Soft factor above the level spacing: a worked mistake

The 1s photoionisation cross section of H at photon energy k₁ = 1 keV is to be found from the inverse reaction e + p → H(1s) + γ. By detailed balance it is proportional to the lowest-order recombination cross section σ₁.

Take ħ = c = 1, a fixed proton and levels Eₙ = −Ry/n². The electron has kinetic energy E = k₁ − Ry = 986 eV and speed β = 0.0620. A detector counts hard photons in all directions between k₁ − ΔE and k₁, with ΔE = 11 eV, giving a cross section σ.

Wrong attempt

(1) Stopping the electron radiates a second photon of energy ω with probability A dω/ω. With u the cosine of the emission angle,

A = (α/2π) ∫₋₁¹ β²(1 − u²) du/(1 − βu)² = (α/π)[(1/β) ln((1 + β)/(1 − β)) − 2].

Here A = 5.97 × 10⁻⁶; for small β, A → 2αβ²/(3π).

(2) By the Bloch–Nordsieck theorem, vertex and self-energy terms with infrared cutoff λ contribute −A ln(E/λ) to σ/σ₁. The scale E is a convention; terms independent of λ and ΔE are omitted.

(3) Real photons with λ < ω < ΔE add A ln(ΔE/λ).

(4) The cutoff cancels:

δ = σ/σ₁ − 1 = −A ln(E/ΔE) = −2.69 × 10⁻⁵ (wrong for this window).

Symptom

Line (4) is smooth in ΔE: widening the window from 1 to 11 eV adds just 1.43 × 10⁻⁵ to δ. Yet capture into n = 2 emits a hard photon of energy k₂ = k₁ − ω₂₁, where ω₂₁ = 3Ry/4 = 10.2 eV. That photon lies inside the window and costs no extra power of α, so σ must have a step that (4) lacks.

Faulty line

Line (3) uses the soft factor above the level spacing. In the dipole approximation, emission after capture has an amplitude proportional to

Σⱼ ⟨1s|ε·p|j⟩ Mⱼ/(E₁ + ω − Eⱼ),

with ε the polarisation, p the momentum and Mⱼ the hard-photon amplitude into state j. The 1s term vanishes by parity. The others stay finite as ω → 0, so (1) drops them against the free electron's 1/ω amplitude. But the 2p term has a pole at ω = ω₂₁.

In direct photoionisation of 1s the denominators are E₁ − ω − Eⱼ, with no zero for ω > 0: the pole enters through the inverse reaction.

Mended derivation

Keep (1)–(4) for ΔE ≪ ω₂₁; a 1 eV window gives δ = −4.12 × 10⁻⁵.

For the wider window, replace E₂ by E₂ − iΓ/2, with Γ the 2p → 1s decay rate. The squared pole term becomes

dσ = σ(2p) (Γ/2π) dω/[(ω − ω₂₁)² + Γ²/4],

where σ(2p) is the cross section for capture into 2p. For Γ ≪ ΔE − ω₂₁ this integrates to σ(2p): the second photon's factor α, contained in Γ, cancels.

The detector also counts capture into 2s, while the n = 3 line lies 12.1 eV below k₁, outside the window. To lowest order, therefore,

δ = rₛ + rₚ, with rₛ = σ(2s)/σ₁ and rₚ = σ(2p)/σ₁.

Stobbe's nonrelativistic dipole cross sections give, with η = √(Ry/E) and x = Ry/(4k₂),

rₛ = G(1 + 3x), rₚ = Gx(3 + 8x),

G = (1/8)(k₁/k₂)² exp{4η[arctan(η/2) − arctan η]}.

Size of the error

Here rₛ = 0.125 and rₚ = 0.00129, so δ = 0.127 instead of −2.69 × 10⁻⁵. The missed 2p pole alone is 48 times the magnitude of the wrong correction. The 1 keV photoionisation cross section inferred with (4) is too high by 12.7 %.

A step at ω₂₁ = 10.2 eV lifts |δ| to rₛ + rₚ = 0.127, while the magnitude of (4) runs smoothly through the threshold and stays far below even rₚ. Both results are plotted against the window ΔE at k₁ = 1 keV, stopping short of the n = 3 line. The step is drawn with the width Γ neglected, and below it the mended curve simply continues (4), which was derived for ΔE ≪ ω₂₁.

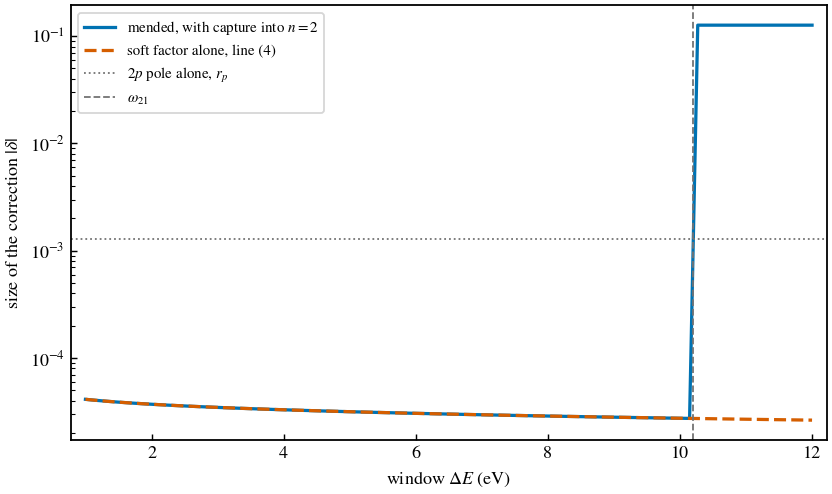

